# Diffusion-limited recombination of interstitials and vacancies

## Model and result

Consider a model of an arsenic-implanted silicon layer containing self-interstitials (I) and vacancies (V) at mean concentrations $C_I(t)$ and $C_V(t)$. A laser brings the layer to its anneal temperature at $t=0$ and holds it there. The premises are as follows.

1. From $t=0$ on, the defects perform independent, isotropic Brownian motions in an unbounded homogeneous continuum, with constant diffusivities $D_I$ and $D_V$.
2. No forces act between defects. The arsenic neither traps nor emits them, no clusters form, and no new pairs are created.
3. An interstitial and a vacancy annihilate at the instant their separation falls to the capture radius $R$.
4. At $t=0$ the defects are distributed uniformly and without correlation, except that no I–V pair is closer than $R$.
5. Both species are dilute, $\tfrac43\pi R^3C_{I,V}\ll1$, and encounters are treated pair by pair, in a sense that each route specifies.

The rate coefficient $k(t)$ is defined by writing the number of annihilations per unit volume and time as $kC_IC_V$:

$$
\frac{dC_I}{dt}=\frac{dC_V}{dt}=-k(t)\,C_IC_V . \tag{1}
$$

We show by two methods that, for $t>0$,

$$
k(t)=4\pi RD\left[1+\frac{R}{\sqrt{\pi Dt}}\right],\qquad D=D_I+D_V . \tag{2}
$$

## Route 1: the flux of the pair density

Let $\rho\,d^3r_I\,d^3r_V$ be the mean number of pairs with the interstitial in $d^3r_I$ and the vacancy in $d^3r_V$. Diffusion changes $\rho$ at the rate $(D_I\nabla_I^2+D_V\nabla_V^2)\rho$. In a homogeneous system $\rho$ depends on the positions through $\mathbf r=\mathbf r_I-\mathbf r_V$, so that $\nabla_I=\nabla$ and $\nabla_V=-\nabla$. The operator therefore becomes $D\nabla^2$ with $D=D_I+D_V$.

A pair also disappears when either member annihilates with a third defect. We close the problem by assuming that this happens at the mean rates, $kC_V$ for the interstitial and $kC_I$ for the vacancy, whatever the separation of the pair:

$$
\frac{\partial\rho}{\partial t}=D\nabla^2\rho-k\,(C_I+C_V)\,\rho . \tag{3}
$$

Define the pair correlation function $g$ by $\rho=C_IC_V\,g$. By Eq. (1), the product $C_IC_V$ decays at the relative rate $k(C_I+C_V)$, which cancels the last term of Eq. (3). With spherical symmetry there remains

$$
\frac{\partial g}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial g}{\partial r}\right),\qquad r>R . \tag{4}
$$

Premise 3 imposes $g(R,t)=0$. Premise 4 imposes $g(r,0)=1$ for $r>R$, and $g\to1$ as $r\to\infty$.

Put $w=r(1-g)$ and $x=r-R$. Since the radial Laplacian of $w/r$ is $r^{-1}\partial^2w/\partial r^2$, Eq. (4) becomes a problem on a half-line:

$$
\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial x^2},\qquad w(0,t)=R,\qquad w(x,0)=0 .
$$

The equation and its conditions are unchanged under $x\to\lambda x$, $t\to\lambda^2t$. We therefore set $w=R\,\phi(\xi)$ with $\xi=x/(2\sqrt{Dt})$ and obtain

$$
\phi''+2\xi\phi'=0,\qquad \phi(0)=1,\qquad \phi(\infty)=0 .
$$

One integration gives $\phi'\propto e^{-\xi^2}$. A second, with the two conditions, gives $\phi=\operatorname{erfc}\xi=(2/\sqrt\pi)\int_\xi^\infty e^{-u^2}du$. Hence

$$
g(r,t)=1-\frac Rr\operatorname{erfc}\frac{r-R}{2\sqrt{Dt}} . \tag{5}
$$

The number of annihilations per unit volume and time is the inward flux of $\rho$ through the sphere $r=R$, namely $4\pi R^2D\,C_IC_V\,\partial g/\partial r$. Using $\phi'(0)=-2/\sqrt\pi$ and comparing with Eq. (1),

$$
k(t)=4\pi R^2D\left.\frac{\partial g}{\partial r}\right|_{R}
=4\pi R^2D\left[\frac1R+\frac1{\sqrt{\pi Dt}}\right],
$$

which is Eq. (2). The first term is the slope of the stationary profile $1-R/r$. The second comes from the depletion front, whose width grows as $\sqrt{Dt}$ from the initial step at $r=R$.

## Route 2: first-passage times of free paths

Now let all defects move freely through one another, and record when each I–V pair first reaches the separation $R$.

Along each Cartesian axis the displacements of the two partners in a time $t$ are independent Gaussian variables with variances $2D_It$ and $2D_Vt$. Their difference is Gaussian with variance $2Dt$, where again $D=D_I+D_V$. The separation vector is thus a Brownian motion, and the probability density for a displacement of length $r$ is

$$
G(r,t)=(4\pi Dt)^{-3/2}\exp\left(-\frac{r^2}{4Dt}\right).
$$

Let $f(t|r_0)\,dt$ be the probability that a pair starting at separation $r_0>R$ makes its first contact between $t$ and $t+dt$. To find $f$, consider the density for the separation vector to be at the origin at time $t$, which is $G(r_0,t)$. Brownian paths are continuous, so a path that reaches the origin has met the sphere $r=R$ for the first time at some $t'<t$. By the strong Markov property it then starts afresh from the point of contact. Every such point lies at distance $R$ from the origin, so the remaining part of the path contributes $G(R,t-t')$ wherever the contact occurred. Summing over $t'$ gives the renewal equation

$$
G(r_0,t)=\int_0^t f(t'|r_0)\,G(R,t-t')\,dt' . \tag{6}
$$

Denote the Laplace transform by $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$, with $s>0$, and put $q=\sqrt{s/D}$. The integral

$$
\int_0^\infty t^{-3/2}e^{-b/t-st}\,dt=\sqrt{\frac\pi b}\;e^{-2\sqrt{bs}},\qquad b>0, \tag{7}
$$

with $b=r^2/4D$ gives $\tilde G(r,s)=e^{-qr}/(4\pi Dr)$. The convolution theorem turns Eq. (6) into a product, so that

$$
\tilde f(s|r_0)=\frac{\tilde G(r_0,s)}{\tilde G(R,s)}=\frac{R}{r_0}\,e^{-q(r_0-R)} . \tag{8}
$$

By premise 4, the number of pairs per unit volume that start with a separation between $r_0$ and $r_0+dr_0$ is $C_I(0)C_V(0)\,4\pi r_0^2\,dr_0$. A first contact is an annihilation unless a third defect has already removed one of the partners. Such an event involves three defects and carries one more factor of concentration. To lowest order in the concentrations, the rate of first contacts is therefore the rate in Eq. (1), and

$$
k(t)=\int_R^\infty 4\pi r_0^2\,f(t|r_0)\,dr_0 . \tag{9}
$$

The integrand is non-negative, so the Laplace transform may be taken under the integral:

$$
\tilde k(s)=4\pi R\int_R^\infty r_0\,e^{-q(r_0-R)}dr_0
=4\pi R\left(\frac1{q^2}+\frac Rq\right)
=\frac{4\pi RD}{s}+4\pi R^2\sqrt{\frac Ds}.
$$

Since $1/s$ is the transform of $1$, and $1/\sqrt s$ that of $1/\sqrt{\pi t}$,

$$
k(t)=4\pi RD+4\pi R^2\sqrt{\frac{D}{\pi t}},
$$

which is again Eq. (2).

Equation (7) with $b=(r_0-R)^2/4D$ also inverts Eq. (8):

$$
f(t|r_0)=\frac{R}{r_0}\,\frac{r_0-R}{\sqrt{4\pi Dt^3}}\exp\left[-\frac{(r_0-R)^2}{4Dt}\right].
$$

The probability that an isolated pair has met by time $t$ is then

$$
W(t|r_0)=\int_0^tf(t'|r_0)\,dt'=\frac R{r_0}\operatorname{erfc}\frac{r_0-R}{2\sqrt{Dt}} . \tag{10}
$$

Comparison with Eq. (5) shows that $g(r,t)=1-W(t|r)$: the two routes agree at every separation.

## What each route assumes

Both routes rest on premises 1–5, but they use them in different forms.

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Motion | Fick's law for the pair density | Continuous Markov paths with Gaussian increments |
| Reaction | Absorbing condition $g(R,t)=0$ | First contact counted as annihilation |
| Spherical capture surface | Reduces the problem to one radial coordinate | Makes $G(R,t-t')$ the same for all contact points |
| Random start | Initial value $g=1$ | Weight $4\pi r_0^2\,dr_0$ in Eq. (9) |
| Third defects | Loss at mean rates, Eq. (3) | Omitted at lowest order in concentration |

**Depletion.** Route 1 gives Eq. (1) at any degree of depletion, provided the closure (3) is granted. Route 2 needs no closure, but it requires that earlier contacts with third defects be rare. With $K(t)=\int_0^tk\,dt'$, the mean number of partners met by a freely moving vacancy is $C_I(0)K$, and by an interstitial $C_V(0)K$. Route 2 thus holds while both numbers are much smaller than one.

**Initial correlation.** Equation (2) describes partners placed at random. For a Frenkel pair created at a definite separation $r_0$, recombination with the original partner is governed by Eq. (10). Its probability tends to $R/r_0$ as $t\to\infty$, and its rate $f$ decays as $t^{-3/2}$ instead of approaching a constant.

**Constant temperature.** The similarity variable of route 1 and the convolution of route 2 both use a constant $D$. If heating makes $D$ a positive function of time while $R$ stays fixed, the variable $\theta=\int_0^tD(t')\,dt'$ turns Eq. (4) into $\partial g/\partial\theta=\nabla^2g$. Equation (5) then holds with $\theta$ in place of $Dt$, and the flux gives

$$
k(t)=4\pi RD(t)\left[1+\frac{R}{\sqrt{\pi\theta(t)}}\right].
$$

## The transient in the first microseconds

For constant $D$, define $k_\infty=4\pi RD$ and $\tau=R^2/(\pi D)$. Then

$$
k(t)=k_\infty\left(1+\sqrt{\tau/t}\right),\qquad K(t)=k_\infty\left(t+2\sqrt{\tau t}\right). \tag{11}
$$

The divergence of $k$ at $t=0$ is integrable. The transient term equals the steady term at $t=\tau$ and falls below a fraction $\varepsilon$ of it for $t>\tau/\varepsilon^2$, so $k\to4\pi RD$ for $t\gg R^2/D$. For equal initial concentrations $C_0$, Eq. (1) reads $d(1/C)/dt=k$, and the recombined fraction is

$$
X(t)=1-\frac{C}{C_0}=\frac{C_0K}{1+C_0K}. \tag{12}
$$

For the model layer we assume $R$ = 0.5 nm, $D_I$ = 8 × 10⁻⁹ cm²/s, $D_V$ = 2 × 10⁻⁹ cm²/s and $C_0$ = 10¹⁸ cm⁻³; the following results belong to this model. They are $k_\infty$ = 6.28 × 10⁻¹⁵ cm³/s and $\tau$ = 79.6 ns. For $\varepsilon$ = 0.1, the time $\tau/\varepsilon^2$ is 7.96 µs. The last column of the table is Eq. (12) with $K$ replaced by $k_\infty t$.

| $t$ (µs) | $k/k_\infty$ | $X$ (%) | $X$ without the transient (%) |
|---|---|---|---|
| 0.01 | 3.82 | 0.0417 | 0.00628 |
| 0.1 | 1.89 | 0.175 | 0.0628 |
| 1 | 1.28 | 0.973 | 0.624 |
| 5 | 1.13 | 3.79 | 3.05 |

Here $\tfrac43\pi R^3C_0$ = 5.2 × 10⁻⁴, and $C_0K$ reaches 0.039 in the last row, so the table lies within the range of both routes. At 1 µs the transient raises the recombined fraction by a factor of 1.56.

By that same time, an isolated Frenkel pair with an assumed initial separation of 2 nm has recombined with probability 7.22 % according to Eq. (10). This exceeds the 0.973 % found for randomly placed partners, so the early recovery of the model layer depends on the initial pair correlation as well as on $R$, $D$ and $C_0$.

The plot below shows the rate coefficient for randomly placed partners, Eq. (11), together with its steady and transient terms, for $R$ = 0.5 nm and $D$ = 1.00 × 10⁻⁸ cm²/s. At early times the transient dominates and $k$ falls nearly as $t^{-1/2}$. The two terms cross at $\tau$ = 79.6 ns, and by $\tau/\varepsilon^2$ = 7.96 µs the coefficient exceeds $k_\infty$ by only 10 %.

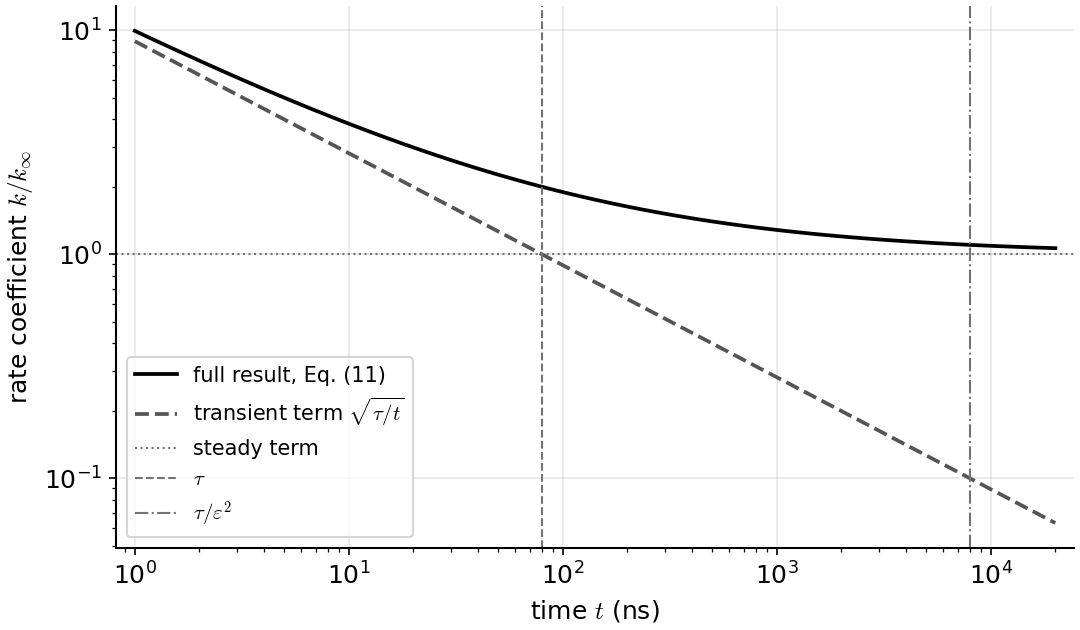

